# Ebers–Moll equations and the reciprocity theorem

## Premises and conventions

A pnp transistor is in steady state at uniform temperature $T$. Its neutral n-type base occupies a volume $\Omega$. The base-side edges of the emitter and collector depletion layers are the surfaces $S_E$ and $S_C$. The premises are:

1. Carriers obey Boltzmann statistics. Injection is low: in each neutral region the majority density, the minority diffusion coefficient and lifetime, and the field that acts on minority carriers keep their equilibrium values.
2. The depletion layers have fixed edges and no net recombination. Both quasi-Fermi levels are flat across them, and each junction voltage is the same over the whole junction.
3. The emitter region borders the emitter junction but not the collector junction, and conversely for the collector region.
4. The remaining base boundary consists of a part $S_B$, where holes are in equilibrium, and a part $S_0$ with surface recombination velocity $s\ge 0$. Either part may be absent. The surfaces $S_E$, $S_C$ and $S_B$ do not touch, and all fields are smooth enough for the divergence theorem.

Terminal currents $I_E$, $I_C$ and $I_B$ are positive when they flow into the device. The voltages $V_E$ and $V_C$ are those of emitter and collector relative to the base, so positive values are forward biases. The elementary charge is $q>0$, and

$$w_j=e^{qV_j/k_BT}-1,\qquad j=E,C .$$

## The linear equation for holes in the base

Let $p_0(\mathbf r)$ be the equilibrium hole density, $D(\mathbf r)$ the hole diffusion coefficient, $\mu(\mathbf r)$ the mobility and $\tau(\mathbf r)$ the lifetime. Define the relative excess $u$ by $p=p_0(1+u)$. The hole current density is

$$\mathbf J_p=q\mu p\,\mathbf E-qD\nabla p .$$

In equilibrium it vanishes, which fixes the field by $\mu p_0\mathbf E=D\nabla p_0$. By premise 1 the same field acts under bias. Hence

$$\mathbf J_p=q(1+u)D\nabla p_0-qD\nabla[p_0(1+u)]=-qDp_0\nabla u .$$

Steady-state continuity reads $\nabla\cdot\mathbf J_p=-q(p-p_0)/\tau$. With $\kappa=Dp_0$ it becomes

$$\nabla\cdot(\kappa\nabla u)=\frac{p_0}{\tau}\,u. \tag{1}$$

At a depletion edge the separation of the quasi-Fermi levels is $qV_j$, so $pn=p_0n_0e^{qV_j/k_BT}$. Low injection gives $n=n_0$, and therefore $u=w_j$ on $S_j$. On the other surfaces, with $\partial_n$ the derivative along the outward normal of $\Omega$,

$$u=0\ \text{on }S_B,\qquad \kappa\,\partial_n u=-s\,p_0u\ \text{on }S_0. \tag{2}$$

## Superposition

Let $\varphi_E$ solve (1) and (2) with $\varphi_E=1$ on $S_E$ and $\varphi_E=0$ on $S_C$. Let $\varphi_C$ solve them with the two values exchanged. By linearity,

$$u=w_E\varphi_E+w_C\varphi_C \tag{3}$$

satisfies the equation and every boundary condition.

This solution is unique. The difference $d$ of two solutions satisfies (1) and (2) and vanishes on $S_E$ and $S_C$. Multiplying (1) by $d$ and integrating by parts gives

$$\int_\Omega\left(\kappa|\nabla d|^2+\frac{p_0d^2}{\tau}\right)dV+\int_{S_0}s\,p_0d^2\,dS=0 .$$

No term is negative, so $d=0$.

The outward normal on $S_j$ points from the base into the depletion layer. The hole current entering the base there is $-\int_{S_j}\mathbf J_p\cdot\mathbf n\,dS=q\int_{S_j}\kappa\,\partial_nu\,dS$. Inserting (3) gives $G_{jE}w_E+G_{jC}w_C$, where

$$G_{jk}=q\int_{S_j}\kappa\,\partial_n\varphi_k\,dS. \tag{4}$$

Electrons injected into the emitter region obey an equation of the form (1) with their own coefficients. Their relative excess is $w_E$ at the junction edge and zero at the ohmic contact. Their current is therefore $g_Ew_E$, with a constant $g_E$ independent of $V_C$. Electrons moving from base to emitter carry current from emitter to base, so this term adds to $I_E$. Likewise the collector region contributes $g_Cw_C$ to $I_C$.

Since the depletion layers have no net recombination, the hole current at one edge and the electron current at the other add to the terminal current:

$$\begin{aligned}
I_E&=(G_{EE}+g_E)w_E+G_{EC}w_C,\\
I_C&=G_{CE}w_E+(G_{CC}+g_C)w_C .
\end{aligned} \tag{5}$$

## Ebers–Moll form

Define $I_{ES}=G_{EE}+g_E$ and $I_{CS}=G_{CC}+g_C$. Multiplying (1) for $\varphi_E$ by $\varphi_E$ and integrating by parts yields

$$G_{EE}=q\int_\Omega\left(\kappa|\nabla\varphi_E|^2+\frac{p_0\varphi_E^2}{\tau}\right)dV+q\int_{S_0}s\,p_0\varphi_E^2\,dS>0. \tag{6}$$

The same argument gives $G_{CC}>0$ and, for the electron problems, $g_E,g_C>0$. Thus $I_{ES}$ and $I_{CS}$ are positive, and the ratios

$$\alpha_F=-\left.\frac{I_C}{I_E}\right|_{V_C=0}=-\frac{G_{CE}}{I_{ES}},\qquad
\alpha_R=-\left.\frac{I_E}{I_C}\right|_{V_E=0}=-\frac{G_{EC}}{I_{CS}}$$

are well defined. The first is taken at $V_E\ne0$ and the second at $V_C\ne0$. Equations (5) become the Ebers–Moll equations:

$$\boxed{\begin{aligned}
I_E&=I_{ES}\left(e^{qV_E/k_BT}-1\right)-\alpha_RI_{CS}\left(e^{qV_C/k_BT}-1\right),\\
I_C&=-\alpha_FI_{ES}\left(e^{qV_E/k_BT}-1\right)+I_{CS}\left(e^{qV_C/k_BT}-1\right).
\end{aligned}} \tag{7}$$

Charge conservation gives $I_B=-(I_E+I_C)$.

## Reciprocity from Green's identity

Multiply (1) for $\varphi_C$ by $\varphi_E$, multiply (1) for $\varphi_E$ by $\varphi_C$, and subtract. The recombination terms cancel:

$$0=\varphi_E\nabla\cdot(\kappa\nabla\varphi_C)-\varphi_C\nabla\cdot(\kappa\nabla\varphi_E)
=\nabla\cdot\left[\kappa(\varphi_E\nabla\varphi_C-\varphi_C\nabla\varphi_E)\right].$$

The second equality holds because the two terms $\kappa\nabla\varphi_E\cdot\nabla\varphi_C$ cancel. Integration over $\Omega$ gives

$$\oint_{\partial\Omega}\kappa\left(\varphi_E\,\partial_n\varphi_C-\varphi_C\,\partial_n\varphi_E\right)dS=0 .$$

The four parts of the boundary contribute as follows:

- On $S_E$, $\varphi_E=1$ and $\varphi_C=0$, which gives $G_{EC}/q$.
- On $S_C$, $\varphi_E=0$ and $\varphi_C=1$, which gives $-G_{CE}/q$.
- On $S_B$ both functions vanish, which gives zero.
- On $S_0$ the integrand is $-s\,p_0(\varphi_E\varphi_C-\varphi_C\varphi_E)=0$.

Hence $G_{EC}=G_{CE}$, or

$$\boxed{\alpha_FI_{ES}=\alpha_RI_{CS}} \tag{8}$$

No step used the shape of the base or the form of $p_0$, $D$, $\tau$ and $s$. The result therefore holds for any geometry and doping profile that satisfy the premises. The constants $g_E$ and $g_C$ enter the diagonal of (5), so unequal emitter and collector regions leave (8) intact.

## Uniform one-dimensional base

Let the base extend from $x=0$ at the emitter edge to $x=W$ at the collector edge, with area $A$ and constant $p_0$, $D$, $\tau$. The side faces have $s=0$. The base contact lies on them and passes electrons but no holes, so $S_B$ is absent. With $L=\sqrt{D\tau}$, equation (1) becomes $u''=u/L^2$, and

$$\varphi_E=\frac{\sinh[(W-x)/L]}{\sinh(W/L)},\qquad
\varphi_C=\frac{\sinh(x/L)}{\sinh(W/L)} .$$

The outward derivative is $-d/dx$ at $x=0$ and $+d/dx$ at $x=W$. With $G_0=qADp_0/L$, equation (4) gives

$$G_{EE}=G_{CC}=G_0\coth\frac WL,\qquad G_{EC}=G_{CE}=-\frac{G_0}{\sinh(W/L)} .$$

Let the emitter and collector regions be uniform, of the same area $A$, and so long that they are treated as semi-infinite. At distance $y$ from the junction edge, the relative electron excess in region $j$ is $w_je^{-y/L_j}$. With electron diffusion coefficient $D_j$ and equilibrium electron density $n_j$, its gradient at the edge gives $g_j=qAD_jn_j/L_j$. Therefore

$$I_{jS}=G_0\coth\frac WL+\frac{qAD_jn_j}{L_j},\qquad
\alpha_FI_{ES}=\alpha_RI_{CS}=\frac{G_0}{\sinh(W/L)}. \tag{9}$$

## Numerical illustration: a germanium pnp model

Take $T=$ 300 K and the compiled germanium band gap $E_g=$ 0.66 eV (300 K; listed by Wing, 2021) in all three regions. The effective densities of states are assumed to be $N_c=$ 10¹⁹ cm$^{-3}$ and $N_v=$ 6 × 10¹⁸ cm$^{-3}$. Then $n_i^2=N_cN_ve^{-E_g/k_BT}$ gives $n_i=$ 2.21 × 10¹³ cm$^{-3}$ for the model. Each majority density is set equal to the doping, so each equilibrium minority density is $n_i^2$ divided by the doping.

All parameters in the following table are assumed. The diffusion coefficients and lengths are those of the minority carriers. The base length follows from an assumed lifetime $\tau=$ 10⁻⁶ s.

| Region | Doping (cm$^{-3}$) | Diffusion coefficient (cm$^2$/s) | Diffusion length (µm) |
|---|---:|---:|---:|
| Emitter, p-type | 10¹⁸ | 50 | 50 |
| Base, n-type | 5 × 10¹⁶ | 40 | 63.2 |
| Collector, p-type | 10¹⁶ | 80 | 100 |

The assumed neutral base width is $W=$ 10 µm, and the assumed area is $A=$ 0.01 cm$^2$. Equations (9) give:

| Quantity | Forward, driven from emitter | Reverse, driven from collector |
|---|---:|---:|
| Saturation current (µA) | $I_{ES}=$ 0.642 | $I_{CS}=$ 1.26 |
| Transfer ratio | $\alpha_F=$ 0.976 | $\alpha_R=$ 0.496 |
| Product (µA) | 0.626 | 0.626 |

The more lightly doped collector has the larger saturation current and the smaller transfer ratio, while the products agree.

As the base widens, the two saturation currents level off at different values, while the product common to both directions keeps falling, and does so steeply once $W$ exceeds the diffusion length $L=$ 63.2 µm. The curves show equations (9) against the neutral base width $W$, with the temperature, the area and all parameters of the three regions held at the values above.

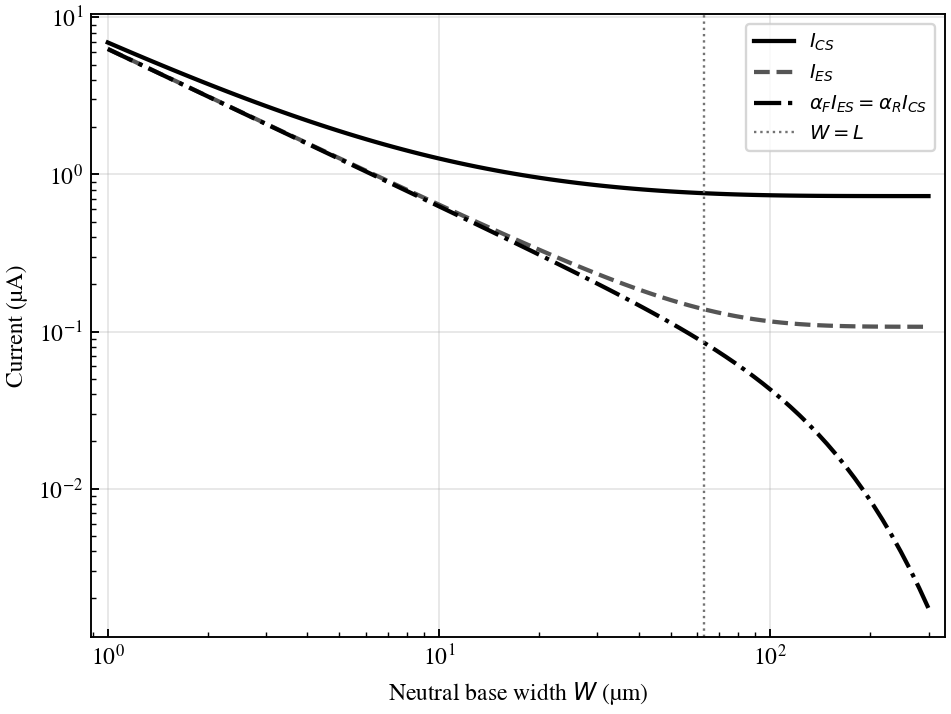

Now apply $V_E=$ 0.2 V and $V_C=$ −2 V. Equations (7) give $I_E=$ 1.47 mA, $I_C=$ −1.43 mA and $I_B=$ −0.0353 mA. The negative signs mean that current leaves through the collector and base terminals. At the emitter edge of the base the hole density is 4.49 × 10⁻⁴ of the donor density, consistent with the low-injection premise.